# The Stark effect of a parity doublet when Ω is not sharp

## 1. The result and its premises

Take a diatomic molecule in one vibrational level of an electronic state with spin $S=1/2$ and orbital projection $\Lambda\ge1$ on the molecular axis $\mathbf n$. Angular momenta are in units of $\hbar$, and the spin projection on the axis is $\Sigma$. The total angular momentum $\mathbf J$ has projection $\Omega=\Lambda+\Sigma$ on the axis and $M$ on the direction $Z$ of a static field $F$. A dipole moment $\mu\mathbf n$, with $\mu>0$, gives the interaction $-\mu F n_Z$.

We use four premises:

1. The rotor is rigid and nuclear spin is left out.
2. The field couples the two members of a doublet; its couplings to other doublets are omitted.
3. The zero-field splitting $\delta>0$ is a given constant that separates the two parity states without changing their wavefunctions.
4. Each doublet has a sharp value of $|\Omega|$ (Hund's case (a)).

By the projection theorem, $\mathbf n$ acts within a given $J$ as $\mathbf J\,(\mathbf J\cdot\mathbf n)/[J(J+1)]$. Since $\mathbf J\cdot\mathbf n=\Omega$,

$$\langle\Omega|n_Z|\Omega\rangle=\frac{M\Omega}{J(J+1)}.\tag{1}$$

The parity operator $P$ reverses $\Lambda$, $\Sigma$ and $\Omega$, so the doublet consists of $(|\Omega\rangle\pm P|\Omega\rangle)/\sqrt2$.

**Predict.** Where does (1) appear in the doublet's energy matrix?

It appears off the diagonal, because $n_Z$ is odd under $P$ and does not connect $\Lambda$ with $-\Lambda$. With the lower state first,

$$H=\begin{pmatrix}-\delta/2&-W\\-W&\delta/2\end{pmatrix},\qquad W=\frac{\mu FM\Omega}{J(J+1)},$$

$$E_\pm=\pm\sqrt{(\delta/2)^2+W^2}.\tag{2}$$

The shifts start as $\pm W^2/\delta$, and the energies approach $\pm|W|$ for $|W|\gg\delta$. The lower eigenvector is $(\cos\theta,\sin\theta)$, with $\tan2\theta=2W/\delta$. A partner level of definite parity has an electric-dipole transition to one of the two zero-field states, so its forbidden and allowed lines have strengths in the ratio $\tan^2\theta$.

Two lines from one lower sublevel to the two components of an excited doublet differ in energy by $D=E_+-E_-$. The excited-state dipole moment follows:

$$\mu=\frac{J(J+1)\sqrt{D^2-\delta^2}}{2F|M|\Omega}.\tag{3}$$

## 2. Where premise 4 enters

**Predict.** Which step needed a sharp $\Omega$, and which term in the molecular energy could spoil it?

The step is (1), where the operator $\mathbf J\cdot\mathbf n$ was replaced by a number. Keep premises 1 to 3, drop premise 4, and take the zero-field Hamiltonian

$$H_0=A_{\rm so}\Lambda\Sigma+B(\mathbf J-\mathbf S)^2,$$

with spin–orbit constant $A_{\rm so}$ and rotational constant $B$, both energies. The square contains $-2\mathbf J\cdot\mathbf S$, whose components perpendicular to the axis change $\Sigma$ and $\Omega$ together by one unit.

Write $x=J+\tfrac12$. The diagonal elements of $(\mathbf J-\mathbf S)^2$ are $J(J+1)+\tfrac34-2\Omega\Sigma$, which equals $x^2\pm\Lambda$ for $\Omega=\Lambda\mp\tfrac12$. The ladder operators give an off-diagonal element $-q$, with the sign fixed by our choice of phases and

$$q=\sqrt{J(J+1)-(\Lambda-\tfrac12)(\Lambda+\tfrac12)}=\sqrt{x^2-\Lambda^2}.$$

In the basis $|\Lambda-\tfrac12\rangle$, $|\Lambda+\tfrac12\rangle$,

$$H_0=Bx^2\,\mathbb 1+\begin{pmatrix}-g&-Bq\\-Bq&g\end{pmatrix},\qquad g=\tfrac12\Lambda(A_{\rm so}-2B).$$

For $g\ne0$ its eigenvectors are

$$|a\rangle=\cos\beta\,|\Lambda-\tfrac12\rangle+\sin\beta\,|\Lambda+\tfrac12\rangle,$$

$$|b\rangle=-\sin\beta\,|\Lambda-\tfrac12\rangle+\cos\beta\,|\Lambda+\tfrac12\rangle,$$

where $|\beta|<\pi/4$ and

$$\tan2\beta=2\varepsilon,\qquad\varepsilon=\frac{Bq}{\Lambda(A_{\rm so}-2B)}.$$

Each eigenvector forms a doublet with its parity image. Label the doublet by its dominant component: $\Omega_0=\Lambda-\tfrac12$ for $a$ and $\Omega_0=\Lambda+\tfrac12$ for $b$.

## 3. The first correction

**Predict.** The wavefunction changes at first order in $\varepsilon$. Does $W$?

It does not. The operator $n_Z$ leaves the spin alone, so the cross terms between different $\Sigma$ vanish. Equation (1) then holds with $\Omega$ replaced by its mean value,

$$\bar\Omega_a=\Lambda-\tfrac12+w,\qquad\bar\Omega_b=\Lambda+\tfrac12-w,\tag{4}$$

where the admixed weight is

$$w=\sin^2\beta=\frac12\left(1-\frac1{\sqrt{1+4\varepsilon^2}}\right)=\varepsilon^2-3\varepsilon^4+\dots\tag{5}$$

The first correction to $W$ is therefore

$$\Delta W=\pm\frac{\mu FM}{J(J+1)}\,\frac{B^2\,[(J+\tfrac12)^2-\Lambda^2]}{\Lambda^2(A_{\rm so}-2B)^2},$$

with the plus sign for $a$ and the minus sign for $b$. The square root in (5) has branch points at $\varepsilon=\pm i/2$, so the series converges for $|\varepsilon|<1/2$ and diverges for $|\varepsilon|>1/2$. The closed form holds in both ranges.

Equation (2) and the ratio $\tan^2\theta$ keep their form, with $W$ multiplied by $\bar\Omega/\Omega_0$. Using $\Omega_0$ in (3) returns an apparent dipole moment

$$\mu_{\rm app}=\mu\,\bar\Omega/\Omega_0.$$

**Predict.** Is there a level that escapes the correction?

At $J=\Lambda-\tfrac12$ the state with $\Omega=\Lambda+\tfrac12$ does not exist, since $\Omega$ cannot exceed $J$. The remaining state has nothing to mix with, and $w=0$.

For a check, set $A_{\rm so}=0$. Then $1+4\varepsilon^2=x^2/\Lambda^2$, and (4) gives $\bar\Omega_a=\Lambda J/x$ and $\bar\Omega_b=\Lambda(J+1)/x$. In this limit $\mathbf N=\mathbf J-\mathbf S$ has a sharp quantum number $N$, and projecting $\mathbf n$ on $\mathbf N$ gives

$$\bar\Omega=\Lambda\,\frac{J(J+1)+N(N+1)-\tfrac34}{2N(N+1)}.$$

The choices $N=J+\tfrac12$ and $N=J-\tfrac12$ reproduce the two values.

## 4. The size in a model of the CH A–X band

Model the band with an assumed ${}^2\Delta$ upper state A ($\Lambda=2$) and an assumed ${}^2\Pi$ lower state X ($\Lambda=1$). For A, assume $B/hc$ = 15 cm⁻¹ and $A_{\rm so}/hc$ = −1 cm⁻¹. For X, assume $B/hc$ = 14 cm⁻¹ and $A_{\rm so}/hc$ = 30 cm⁻¹. All numbers below belong to this model.

**Predict.** State X has the larger spin–orbit constant. Is its $\Omega$ the sharper one at $J=5/2$?

It is not. The denominator of $\varepsilon$ contains $A_{\rm so}-2B$, and the two terms nearly cancel in X.

| State | $J$ | $\lvert\varepsilon\rvert$ | $w$ | $\bar\Omega_a/\Omega_0$ | $\bar\Omega_b/\Omega_0$ |
|---|---|---|---|---|---|
| A | 3/2 | 0 | 0 | 1 | no level |
| A | 5/2 | 0.541 | 0.161 | 1.107 | 0.936 |
| A | 7/2 | 0.838 | 0.244 | 1.163 | 0.902 |
| X | 1/2 | 0 | 0 | 1 | no level |
| X | 3/2 | 12.1 | 0.479 | 1.959 | 0.680 |
| X | 5/2 | 19.8 | 0.487 | 1.975 | 0.675 |

The lowest mixed level of each state already has $|\varepsilon|>1/2$, and $q$ grows with $J$. Every mixed level of the model thus needs the closed form of (5). For A at $J=5/2$, the leading term $\varepsilon^2$ is 0.293, against $w$ = 0.161.

As $|\varepsilon|$ grows, $\bar\Omega/\Omega_0$ rises above 1 for doublet $a$ and falls below 1 for doublet $b$, then levels off as both values of $\bar\Omega$ approach $\Lambda$. The curves follow from (4) and the closed form of (5) at fixed $\Lambda=1$ and $\Lambda=2$, and the points are the mixed levels of the table. Those of A lie in the crossover, while those of X are already close to the limits 2 and 2/3.

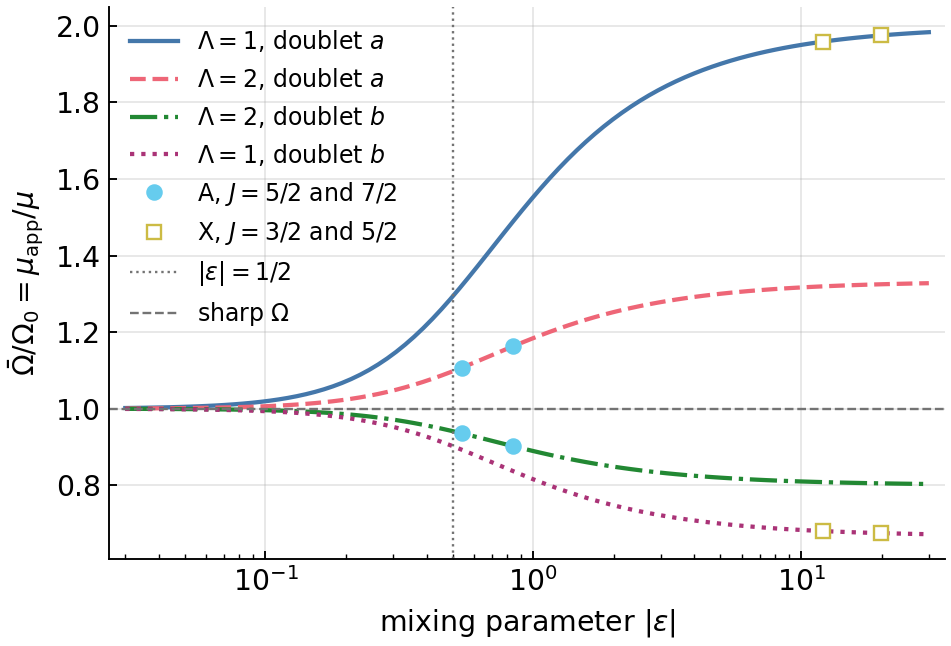

In weak fields $\tan^2\theta\to(W/\delta)^2$, so this ratio and the quadratic shift are both multiplied by $(\bar\Omega/\Omega_0)^2$. For doublet $a$ of X at $J=3/2$ the factor is 3.84.

Now take state A at $J=M=5/2$ in a field of 2 kV/cm. Assume a dipole moment of 0.8 debye, and assume $\delta/h$ = 20 MHz for both doublets.

| Doublet | $\Omega_0$ | $D/h$ with $\Omega_0$ (MHz) | $D/h$ with $\bar\Omega$ (MHz) | $\mu_{\rm app}$ (debye) |
|---|---|---|---|---|
| $a$ | 3/2 | 691 | 765 | 0.886 |
| $b$ | 5/2 | 1151 | 1077 | 0.749 |

Premise 4 makes the excited-state dipole moment 11% too large from doublet $a$ and 6.4% too small from doublet $b$. A weaker field does not reduce these errors, because $\bar\Omega/\Omega_0$ is independent of $F$.

## 5. Removing the error

**Predict.** Can the two splittings be combined to give $\mu$ without knowing $A_{\rm so}$ or $B$?

They can, since $w$ cancels when the two equations (4) are added: $\bar\Omega_a+\bar\Omega_b=2\Lambda$. Obtain $|W|=\tfrac12\sqrt{D^2-\delta^2}$ for each doublet at the same $J$, $M$ and $F$. Under premises 1 to 3,

$$\mu=\frac{J(J+1)\,(|W_a|+|W_b|)}{2\Lambda F|M|}.$$

In the example $|W_a|/h$ = 382 MHz and $|W_b|/h$ = 538 MHz, which return the assumed dipole moment of 0.80 debye.